Problem 1. The Hessian and the metric

Lecturer: We use atomic units and a finite orthonormal basis of two-component spinors. The Pauli matrices are τx, τy, τz, and time is T, because t is reserved for a parity. The energy is a smooth function of the one-particle density matrix ρ, and its derivative is the Kohn–Sham matrix F[ρ], spin–orbit coupling included. We make the adiabatic approximation: F depends on the ρ of the same instant. The reference is ρ = P, the projector on the occupied spinors, with Q = 1 − P and with F = F[P] commuting with P. Add a Hermitian perturbation V cos ωT, with ω real, and find the equation for the first-order response.

Solution

Student: I write ρ = P + ½(D e^(−iωT) + D† e^(iωT)). Since ρ stays a projector, PD + DP = D to first order, so PDP = QDQ = 0. I'll call any matrix with these two blocks empty a trial vector. But D need not be Hermitian, and F[ρ] is defined for Hermitian ρ. What is the change of F supposed to mean?

Lecturer: For Hermitian A, let G(A) be the derivative of F[ρ] at P in the direction A. Write D = A + iB with A and B Hermitian, and define G(D) = G(A) + iG(B). The terms in e^(−iωT) of i dρ/dT = [F[ρ] + V cos ωT, ρ] then give

ωD = [F, D] + [G(D) + V, P].  (1)

Define the metric S by SA = [A, P] = QAP − PAQ. Applying it twice gives S²A = QAP + PAQ, which we write A⊥, so S² = 1 on trial vectors. Now apply S to (1):

(E − ωS)D = −V⊥,  where  ED = S[F, D] + G(D)⊥.  (2)

The map E is the electronic Hessian.

Student: A Hessian ought to be symmetric. That one doesn't look it.

Lecturer: Take the scalar product ⟨A, B⟩ = Tr(A†B). In the eigenspinors of F, with μ virtual and ν occupied, the first term of E multiplies both D_μν and D_νμ by the real gap ε_μ − ε_ν. For the second term, Tr(A G(B)) = Tr(B G(A)) because second derivatives commute, and G(A†) = G(A)† by our definition. Together these give ⟨A, G(B)⟩ = ⟨G(A), B⟩, so E is self-adjoint. So is S, which multiplies one block by +1 and the other by −1.

Problem 2. Two parities

Lecturer: Time reversal is the antiunitary operator K = −iτy C, where C conjugates the wave function, so K² = −1. We take the span of the basis to be closed under K and write θ(A) = KAK⁻¹. The reference is Kramers-closed: with each spinor ψ its partner Kψ is occupied, so θ(P) = P. A matrix is of type (h, t) if D† = hD and θ(D) = tD, with hermiticity h = ±1 and time-reversal parity t = ±1. Split a general trial vector into such types.

Solution

Student: With K² = −1 no spinor is an eigenvector of K. How can a matrix have a parity?

Lecturer: The sign occurs twice: θ(θ(A)) = K²AK⁻² = A. Antiunitarity also gives, for any complex number c,

θ(AB) = θ(A)θ(B),  θ(cA) = c*θ(A),  θ(A†) = θ(A)†,  Tr θ(A) = (Tr A)*.  (3)

Thus the adjoint and θ commute, and each squares to the identity. Both take trial vectors to trial vectors, because P† = θ(P) = P. The matrix

D(h, t) = ¼[D + hD† + tθ(D) + ht θ(D†)]  (4)

is of type (h, t), and the four of them add up to D.

Student: But those aren't subspaces. If I multiply a Hermitian matrix by i, it stops being Hermitian.

Lecturer: They are vector spaces over the real numbers. Both operations conjugate scalars, so a factor i turns type (h, t) into (−h, −t). We shall need that.

Problem 3. What E and S do to the parities

Lecturer: Let there be no external magnetic field, so that the energy is the same for ρ and θ(ρ), and F[θ(ρ)] = θ(F[ρ]). Find the types of ED and SD when D is of type (h, t), and count the dimension of each type.

Solution

Student: Putting ρ = P gives θ(F) = F. Differentiating at P gives G(θ(A)) = θ(G(A)) for Hermitian A. This extends to A + iB, since the i changes sign on both sides. With G(D†) = G(D)†, it follows that G conserves h and t. I don't see that I needed a closed shell for that derivative.

Lecturer: On the left you differentiated at θ(P), and on the right at P. You got the same map G on both sides because θ(P) = P. Now let H be either F or P. Both are of type (+, +), so

[D, H]† = −[D†, H],  θ([D, H]) = [θ(D), H].

A commutator with H therefore reverses h and conserves t. The metric is one such commutator. The term S[F, D] has two, and G(D)⊥ = S²G(D) has two after G. Hence

E: (h, t) → (h, t),  S: (h, t) → (−h, t).  (5)

Student: I distrust the second rule. The metric came in with the time derivative, and a time derivative should reverse t.

Lecturer: The derivative brings −iω, with the i. The map iS takes (h, t) to (h, −t), as you expect. Equation (2) contains S without that factor.

For the count, let L be the number of occupied spinors times the number of virtual spinors. A trial vector has 2L complex entries, or 4L real ones. The invertible maps S, i and iS carry type (+, +) to the three other types, so each type has real dimension L.

Problem 4. Which vectors carry charge

Lecturer: The density operator n̂(r) = |r⟩⟨r| is of type (+, +). The components τk n̂(r) of the spin magnetisation, with k = x, y, z, are of type (+, −), since θ(τk) = −τk. Find δn = Tr(n̂D) and δm_k = Tr(τk n̂D) for the two types with t = +1, and find which interaction terms each type feels.

Solution

Student: Let A be of type (h′, t′). I can conjugate Tr(AD) in two ways, with the adjoint or with (3):

Tr(AD)* = hh′ Tr(AD),  Tr(AD)* = tt′ Tr(AD).  (6)

So the trace vanishes unless hh′ = tt′. It is real if both products are +1 and imaginary if both are −1. A (+, +) vector has real δn and δm = 0. A (−, +) vector has δn = 0 and imaginary δm. But an imaginary magnetisation is nonsense.

Lecturer: It is a phase. Put D = D₊ + D₋, with parts of types (+, +) and (−, +), into your expression for ρ:

ρ − P = D₊ cos ωT − iD₋ sin ωT.  (7)

The matrix −iD₋ is Hermitian and odd under time reversal. Its magnetisation is real and oscillates a quarter period out of step with the charge.

The Hartree potential v_H(r) = ∫ δn(r′)/|r − r′| d³r′ is built from δn, so it vanishes for a (−, +) vector. That is the sense in which these vectors have no Coulomb term. Fock exchange, if the functional contains it, depends on the whole matrix D, and (6) does not remove it.

Student: And the exchange–correlation kernel? With non-collinear spins I would expect it to mix charge and magnetisation.

Lecturer: Take a local energy density e(n, |m|²), smooth in both arguments. The reference has m = 0, by (6) with P in place of D. A mixed derivative with respect to n and m_k is proportional to m_k, so it vanishes there, and

G(D) = v_H + κn δn + κm δm·τ,  (8)

with κn = ∂²e/∂n² and κm = 2 ∂e/∂(|m|²) at the reference. The (+, +) vectors feel the first two terms, and the (−, +) vectors feel the third.

Problem 5. The real reduced problem

Lecturer: Let V be an electric perturbation, that is, a real scalar potential, of type (+, +). Let the reference be stable, meaning that E is positive definite. Reduce (2) to real equations of dimension L. Then find the excitation energies and the polarisability.

Solution

Student: Spin–orbit coupling makes the matrix elements of F complex. I don't see how the equations can be real.

Lecturer: For any two matrices with t = +1, (3) gives ⟨A, B⟩* = Tr θ(A†B) = ⟨A, B⟩, so their scalar product is real. Choose an orthonormal basis e₁, …, e_L of type (+, +), and put f_k = Se_k. Since S is self-adjoint with S² = 1, the f_k are an orthonormal basis of type (−, +). By (6) each f is orthogonal to each e. These 2L matrices are therefore a basis of all trial vectors over the complex numbers.

By (5), E has no elements between an e and an f, while S exchanges e_k and f_k. The two remaining blocks,

(E₊)_kl = ⟨e_k, Ee_l⟩,  (E₋)_kl = ⟨f_k, Ef_l⟩,

are real and symmetric. The source V⊥ is of type (+, +), with real components v_k = ⟨e_k, V⊥⟩. With D = Σ (p_k e_k + q_k f_k), equation (2) becomes

E₊p − ωq = −v,  E₋q − ωp = 0.  (9)

Student: The coefficients p and q could still be complex. Their imaginary parts would be the types (−, −) and (+, −), which you seem to have dropped.

Lecturer: For real ω the imaginary parts obey (9) with v = 0. Unless ω is an eigenfrequency, they vanish. So an electric perturbation at a real frequency off resonance couples only (+, +) vectors with (−, +) vectors. For complex ω the imaginary parts would be driven by the real ones, which is why we required ω to be real.

Now eliminate q = ωE₋⁻¹p. Without a source this leaves

E₋E₊p = ω²p.  (10)

A complex problem of dimension 2L has become a real one of dimension L.

Student: A product of symmetric matrices needn't be symmetric, and a real matrix can have complex eigenvalues.

Lecturer: Here we use stability. E₋ has a real, symmetric, positive definite square root W. With p = Ww, (10) becomes WE₊W w = ω²w. This matrix is real, symmetric and positive definite, so it has real orthonormal eigenvectors w_r and positive eigenvalues ω_r². The ω_r are the excitation energies.

For a unit field along z we have V = z, and the induced dipole is −Tr(zD) = −vᵀp. Since E₊ − ω²E₋⁻¹ = W⁻¹(WE₊W − ω²)W⁻¹, the polarisability is

α(ω) = vᵀ(E₊ − ω²E₋⁻¹)⁻¹v = Σ s_r/(ω_r² − ω²),  (11)

with strengths s_r = (vᵀWw_r)². Completeness of the w_r gives Σ s_r = vᵀE₋v.

Problem 6. A model of Au₂

Lecturer: We model the gold dimer, with its bond along z, by four real orbitals. The level scheme and all parameters are assumed, so the results belong to the model. A σg orbital |g⟩ and a πg pair |x⟩, |y⟩ are filled, and a σu orbital |u⟩ at zero energy is empty. Their wave functions are φg, φx = xχ, φy = yχ and φu, where φg, χ and φu are axially symmetric. With spin there are six occupied and two virtual spinors, so L = 12. Take

F = −Δσ|g⟩⟨g| − Δπ(|x⟩⟨x| + |y⟩⟨y|) + ξ lz τz + η(lx τx + ly τy),

lx = i(|g⟩⟨y| − |y⟩⟨g|),  ly = i(|x⟩⟨g| − |g⟩⟨x|),  lz = i(|y⟩⟨x| − |x⟩⟨y|).

Here Δσ and Δπ are orbital gaps, and ξ and η are real spin–orbit constants. Use the kernel (8), and find the blocks of E₊ and E₋ that a field along the bond reaches.

Solution

Student: Each l is imaginary and so is odd under time reversal, like each τ. Their products are even, and F does not connect u to the filled orbitals. So θ(F) = F, θ(P) = P and [F, P] = 0. But I can't evaluate the kernel without the orbitals.

Lecturer: Symmetry reduces it to a few integrals. For j = g, x, y define N_j = |u⟩⟨j| + |j⟩⟨u| and M_jk = N_j τk. Then

δn = Σ_j φj φu Tr(N_j D),  δm_k = Σ_j φj φu Tr(M_jk D).

The three products φj φu depend on the azimuth as a constant, a cosine and a sine, so an axially symmetric kernel does not mix them. Let a be the integral of the Hartree and κn terms between a product and itself, and b that of the κm term. We assume the same a and b for all three products. Then

G(D)⊥ = Σ_j [a N_j Tr(N_j D) + b Σ_k M_jk Tr(M_jk D)].  (12)

Axial symmetry also gives z⊥ = dN_g, with d = ⟨g|z|u⟩. So start from the excitation g → u and see where F takes it.

Student: I put R₁ = |u⟩⟨g|. Since F|u⟩ = 0, the commutator [F, R₁] is −R₁F. Using ⟨g|lx = i⟨y| and ⟨g|ly = −i⟨x|, I get

[F, R₁] = Δσ R₁ + √2 η R₂,  R₂ = (i/√2)(|u⟩⟨x|τy − |u⟩⟨y|τx).

That is a spin-flip excitation. Haven't I left the vectors with t = +1?

Lecturer: No, because i and τ are both odd, so θ(R₂) = R₂. Go on with τyτz = iτx and τxτz = −iτy. In R₂F the lz term gives −ξR₂, and the lx and ly terms give −ηR₁/√2 each. With Δ′ = Δπ + ξ,

[F, R₂] = Δ′R₂ + √2 η R₁.

The pair closes. R₁ and R₂ are orthogonal, each with squared norm 2, so we take e_k = (R_k + R_k†)/2 and f_k = (R_k − R_k†)/2. The term S[F, D] acts on the e's and on the f's with the coefficients just found.

Student: For the kernel, e₁ = N_g/2 has Tr(N_g e₁) = 2, so (12) gives 4a e₁. Next, f₂ = i(M_xy − M_yx)/(2√2) has Tr(M_xy f₂) = i√2 and Tr(M_yx f₂) = −i√2, so (12) gives 4b f₂. The orbital parts of e₂ and f₁ are antisymmetric, so their traces with every N and M vanish. Listing the rows,

E₊ = [(Δσ + 4a, √2 η), (√2 η, Δ′)],
E₋ = [(Δσ, √2 η), (√2 η, Δ′ + 4b)],  (13)

and v = (2d, 0). Both blocks are real. The Hartree term sits in E₊ and the spin kernel in E₋.

Problem 7. The spectrum and response of the model dimer

Lecturer: Assume Δσ = 2.0 eV, Δπ = 3.0 eV, ξ = 0.3 eV, η = 0.2 eV, a = 0.25 eV, b = −0.1 eV and d = 1.0 Å. Check stability, and find the two excitation energies and their strengths. Then find the response to a field along the bond at a photon energy of 1.8 eV. Quote polarisabilities as volumes.

Solution

Student: Two small blocks can't prove that the whole Hessian is positive.

Lecturer: Use a bound. The matrices N_j/2 and M_jk/2 are orthonormal, so the map (12) has eigenvalues 4a, 4b and 0, of which 4b is the lowest. Diagonalising F gives a smallest gap of 1.94 eV. No eigenvalue of E lies below that gap plus 4b, which is 1.54 eV, so the reference is stable.

Student: Then (10) is a quadratic in ω². The trace Θ and determinant Π of E₋E₊ are

Θ = Δσ(Δσ + 4a) + Δ′(Δ′ + 4b) + 4η²,
Π = [(Δσ + 4a)Δ′ − 2η²][Δσ(Δ′ + 4b) − 2η²],

and ω² = ½[Θ ± √(Θ² − 4Π)]. This gives ω₁ = 2.34 eV and ω₂ = 3.20 eV.

Lecturer: Both are also roots of the unreduced problem (E − ωS)D = 0 of dimension 24. For comparison set η = 0, which makes (13) diagonal. The roots are then a singlet at √(Δσ(Δσ + 4a)) = 2.45 eV and a triplet component at √(Δ′(Δ′ + 4b)) = 3.09 eV. The triplet has no strength, since v₂ = 0.

The gap Δσ is varied in the plot of these two excitation energies, with Δπ, ξ, a and b held at their assumed values. For η = 0 the singlet rises through the constant triplet energy at Δσ = 2.63 eV, whereas for η = 0.2 eV the roots ω₁ and ω₂ repel and the crossing is avoided. Our Δσ = 2.0 eV lies below the crossing, where ω₁ is near the singlet and ω₂ near the triplet.

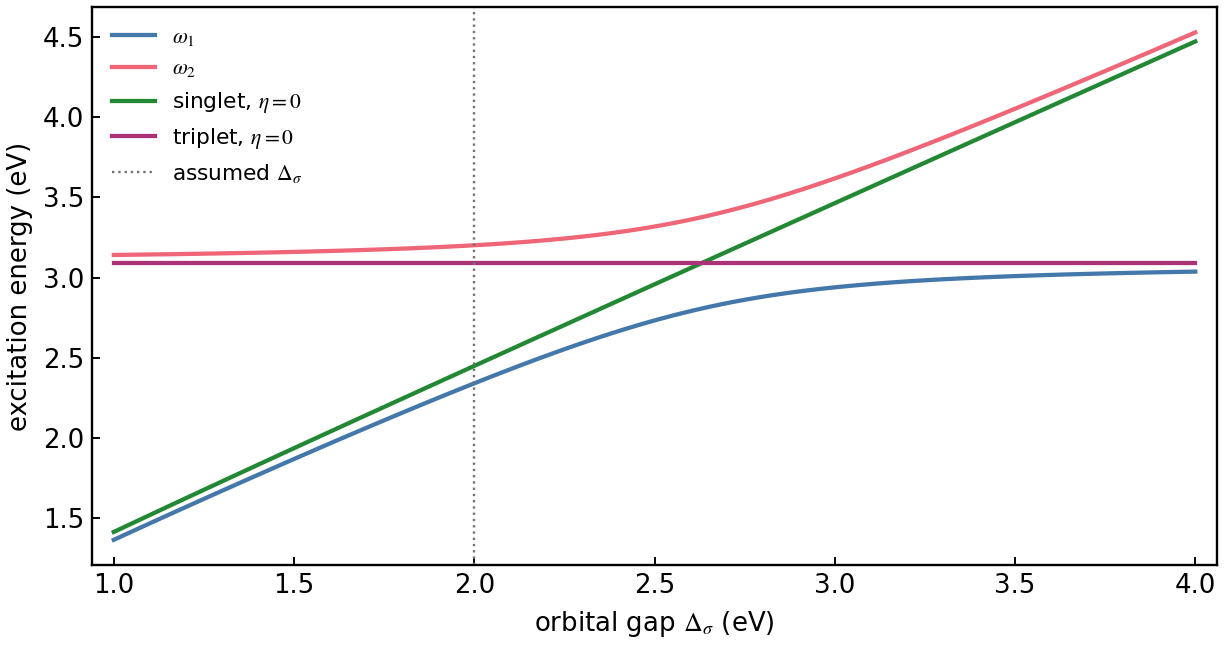

With η restored, (11) gives two equations for the strengths:

s₁ + s₂ = 4d²Δσ,
s₁/ω₁² + s₂/ω₂² = α(0) = 4d²Δ′/[(Δσ + 4a)Δ′ − 2η²].

Thus α(0) = 19.4 Å³, and the upper state takes 17.0 % of the total strength.

Student: But b is absent from α(0). Why should a spin kernel matter to an electric field at all?

Lecturer: At ω = 0, (9) gives q = 0, so no magnetisation is induced. At finite ω the metric couples q to p. The three rows of (9) without a source read

√2 η p₁ + Δ′p₂ = ωq₂,
Δσ q₁ + √2 η q₂ = ωp₁,
√2 η q₁ + (Δ′ + 4b)q₂ = ωp₂.

Take p₂ from the first and q₁ from the second, and insert them in the third:

q₂/p₁ = −√2 η ω(Δσ + Δ′)/(Δ′ det E₋ − ω²Δσ).  (14)

At 1.8 eV this ratio is −0.218. Equation (11) gives α = 45.5 Å³ there, against 44.9 Å³ if b is set to zero.

Student: So a closed-shell molecule acquires a magnetic moment in an electric field?

Lecturer: It acquires a magnetisation. Insert e₁ and f₂ in (7). Per unit field, the real changes of density and magnetisation are

δn = 2p₁ φg φu cos ωT,
δm = √2 q₂ χ φu (−y, x, 0) sin ωT.

The magnetisation circles the bond, so its integral, the net spin moment, is zero. By (14) it vanishes if either η or ω does. In the model dimer the (+, +) part of the response moves charge along the bond and feels the Hartree term. The (−, +) part carries this ring of magnetisation a quarter period out of step, with no Hartree term, and the real equations (9) determine both.